# Office hours: what strain does to the Wulff–Kaischew height

**Student:** A supported crystal whose top and contact facets have the same orientation should have the height ratio

$$\frac{H}{H_{\rm free}}=1-\frac{W}{2\gamma}$$

at equal lateral facet distances. Here $\gamma$ is the surface energy of the top facet and $W$ the work of adhesion per area. Gold on MgO(001) has a lattice mismatch, and I see no strain in this formula.

**Lecturer:** Let us find where it was left out. The Wulff–Kaischew theorem minimises the sum of facet energies at fixed crystal volume. It makes each facet's distance from the Wulff point proportional to its energy per area, with one factor $\lambda$ for all facets. Creating the contact replaces bare substrate by interface, so its energy per area is $\gamma_{\rm int}-\gamma_{\rm sub}=\gamma-W$. The top lies at $\lambda\gamma$ and the contact at $\lambda(\gamma-W)$ on the opposite side, counted with its sign. Hence

$$H=\lambda(2\gamma-W),\qquad H_{\rm free}=2\lambda\gamma .$$

Equal lateral distances mean equal $\lambda$, and the ratio follows. It vanishes at the Bauer wetting limit $W=2\gamma$.

**Student:** And the strain?

**Lecturer:** The minimisation assumed that the energy of the crystal's interior is unaffected by its shape. That is the assumption we shall drop.

**Student:** I object. A strained crystal stores a certain energy per volume. At a fixed number of atoms that gives a constant, and a constant cannot change the shape.

**Lecturer:** Correct for a uniform strain. A crystal held at its base can relax towards its top, however, and the amount of relaxation depends on the ratio of height to width. We need that dependence.

## A model crystallite

**Student:** For which shape?

**Lecturer:** Take a model Au(001) crystallite, assumed to be a box with a square base of side $a$, height $H$ and {001}-type faces alone. Cubic symmetry gives all free faces the same $\gamma$. The free crystal of equal width is then a cube, $H_{\rm free}=a$, and the ratio we want is $r=H/a$.

The further premises are these:

- $a$, $H$ and $V=a^2H$ are measured in the unstrained gold lattice, so fixed $V$ means a fixed number of atoms.
- $\gamma$ and $W$ are counted per unstrained area and do not depend on strain.
- The substrate is rigid and the contact coherent. It imposes the in-plane strain $m$ on the gold at $z=0$.
- Elasticity is linear.

**Student:** How does the strain relax with height?

**Lecturer:** Let each layer keep a uniform in-plane strain $m\varphi(z)$, with $\varphi(0)=1$. With $x$ and $y$ counted from the centre of the base, the displacements are

$$u_x=mx\,\varphi(z),\qquad u_y=my\,\varphi(z),\qquad \frac{du_z}{dz}=-\frac{2C_{12}}{C_{11}}\,m\varphi(z).$$

The last choice removes the normal stress along $z$. The in-plane strain then costs $Ym^2\varphi^2$ per volume, where

$$Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

**Student:** Neighbouring layers now have different widths, so they shear against each other.

**Lecturer:** Yes, and that costs $\tfrac12C_{44}m^2\varphi'^2(x^2+y^2)$ per volume. The average of $x^2+y^2$ over the square is $a^2/6$. The elastic energy is therefore

$$E_{\rm el}=m^2a^2\int_0^H\left[Y\varphi^2+\frac{C_{44}a^2}{12}\,\varphi'^2\right]dz .$$

Minimising over $\varphi$ gives $\varphi''=\varphi/\ell^2$ with $\varphi'(H)=0$ at the free top, where

$$\ell=\frac aq,\qquad q=\sqrt{\frac{12Y}{C_{44}}} .$$

The solution is $\varphi=\cosh[(H-z)/\ell]/\cosh(H/\ell)$. Inserting it gives

$$E_{\rm el}=Ym^2V\,R(r),\qquad R(r)=\frac{\tanh(qr)}{qr}.$$

For $r\to0$ the factor $R$ tends to 1, which is the uniformly strained layer.

**Student:** You guessed the form of the displacements. What does the guess do to the answer?

**Lecturer:** The true elastic energy is the minimum over all displacements that obey the base condition. Ours is a minimum over some of them, so it is an upper bound. A bound on an energy does not bound its slope, and the shape depends on the slope. The correction we obtain is therefore the model's estimate.

## The corrected height

**Student:** Then let me assemble the total. The top and the contact contribute $\gamma a^2+(\gamma-W)a^2$, and the four sides contribute $4\gamma aH=4\gamma V/a$. So

$$E(a)=(2\gamma-W)a^2+\frac{4\gamma V}{a}+Ym^2V\,R\!\left(\frac{V}{a^3}\right).$$

**Lecturer:** Differentiate at fixed $V$, then put $V=ra^3$.

**Student:** I get

$$\frac{dE}{da}=2(2\gamma-W)a-4\gamma ra-3Ym^2a^2r^2R'(r)=0 .$$

Dividing by $4\gamma a$ gives

$$r=1-\frac{W}{2\gamma}+\Lambda\,g(r),\qquad \Lambda=\frac{3Ym^2a}{4\gamma},\qquad g(r)=-r^2R'(r).$$

If $R$ is constant, $g$ vanishes and my objection about uniform strain is confirmed.

**Lecturer:** For our $R$ the derivative is

$$g(r)=\frac{\sinh(2qr)-2qr}{2q\cosh^2(qr)} .$$

Since $\sinh t>t$ for $t>0$, $g$ is positive. Relaxation makes the crystal taller at equal width.

**Student:** But $r$ stands on both sides.

**Lecturer:** To first order in $\Lambda$, insert the unstrained ratio $r_0=1-W/(2\gamma)$ in the small term:

$$\boxed{\frac{H}{H_{\rm free}}\simeq 1-\frac{W}{2\gamma}+\frac{3Ym^2a}{4\gamma}\,g(r_0)}$$

This is the first correction. It is quadratic in the misfit strain, so compression and tension of equal size act alike. It is also linear in the width.

**Student:** You compare crystals of equal width. Would equal volume change the correction?

**Lecturer:** Not for the aspect ratio $H/a$, at this order. At fixed $V$ the width differs from its unstrained value by a relative amount of order $\Lambda$. Since $\Lambda$ already multiplies $g$, that difference enters at order $\Lambda^2$.

## The size for gold on MgO(001)

**Student:** I expect little. For an assumed coherent misfit strain of 3.0 percent, $m^2$ is just 9.00 × 10⁻⁴.

**Lecturer:** The number to compare with 1 is $\Lambda g$, and $\Lambda$ contains the elastic energy density times a length, divided by a surface energy. For gold the compiled room-temperature values listed by Blaschke are $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa. They give $Y$ = 79.4 GPa and $q$ = 4.76.

For the model contact, take the assumed values $\gamma$ = 1.2 J/m² and $W$ = 0.8 J/m². The unstrained ratio is then $r_0$ = 0.667.

**Student:** For a width of 10 nm I find $\Lambda$ = 0.446 and $g(r_0)$ = 0.205. The correction is 0.0913, or 13.7 percent of the unstrained ratio. That is larger than $m^2$ after all.

**Lecturer:** In lengths, the height rises from 6.67 nm to 7.58 nm. For the unstrained height, the decay length $\ell$ is 2.10 nm, which is less than that height. The strain remaining at the top is the fraction $1/\cosh(qr_0)$ = 0.0835 of the strain at the base.

**Student:** Can I trust the first-order step?

**Lecturer:** Within the model, compare it with the numerical root of the full condition for $r$:

| Width $a$ (nm) | Unstrained ratio | First order | Full root |
|---:|---:|---:|---:|
| 5 | 0.6667 | 0.7123 | 0.7127 |
| 10 | 0.6667 | 0.7580 | 0.7593 |
| 20 | 0.6667 | 0.8494 | 0.8531 |

For the middle row, a numerical minimisation of $E$ at fixed $V$, over widths from $a/2$ to $2a$, returns the width $a$. The root is thus a minimum of the energy in that range.

**Student:** At what width does the first correction reach one tenth of the unstrained ratio?

**Lecturer:** Set $\Lambda g(r_0)=r_0/10$ and solve for the width:

$$a_{10}=\frac{4\gamma r_0}{30\,Ym^2g(r_0)} .$$

With our values this is 7.30 nm.

**Student:** One last objection. If strain makes the crystal taller, does it not also shift the wetting limit?

**Lecturer:** Expand $g$ for small $r$. The result is $g\simeq\tfrac23q^2r^3$, so at fixed width

$$r\simeq r_0+\tfrac23\Lambda q^2r_0^3\qquad(r_0\to0).$$

The correction vanishes faster than $r_0$ itself. In this model the solution that joins the unstrained one near zero height still reaches zero at $W=2\gamma$.

The strained curves lie above the unstrained line and close in on it as $W$ approaches the wetting limit. They show the height ratio against $W$ for widths of 10 nm and 20 nm, with $\gamma$ = 1.2 J/m² and a misfit strain of 3.0 percent held fixed. For the wider crystal, the first-order result falls visibly below the full root at intermediate ratios.

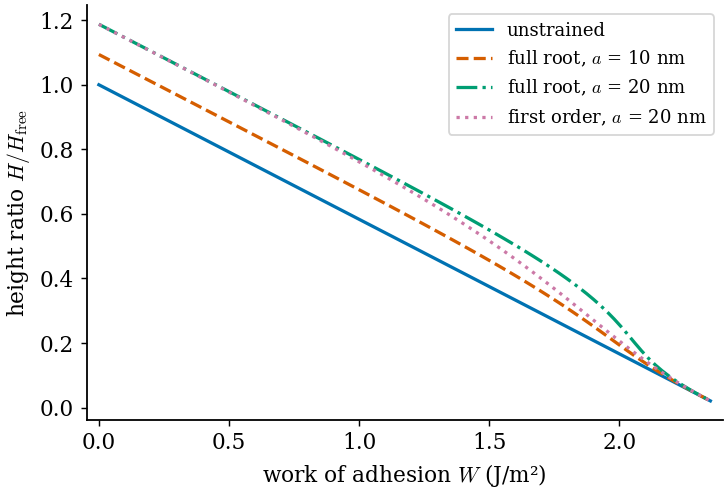

**Student:** So the truncation formula needs an interior energy that does not depend on shape. Uniform strain satisfies that, and relaxation breaks it.

**Lecturer:** And the resulting correction is set by $Ym^2a/\gamma$, multiplied by a function of the aspect ratio.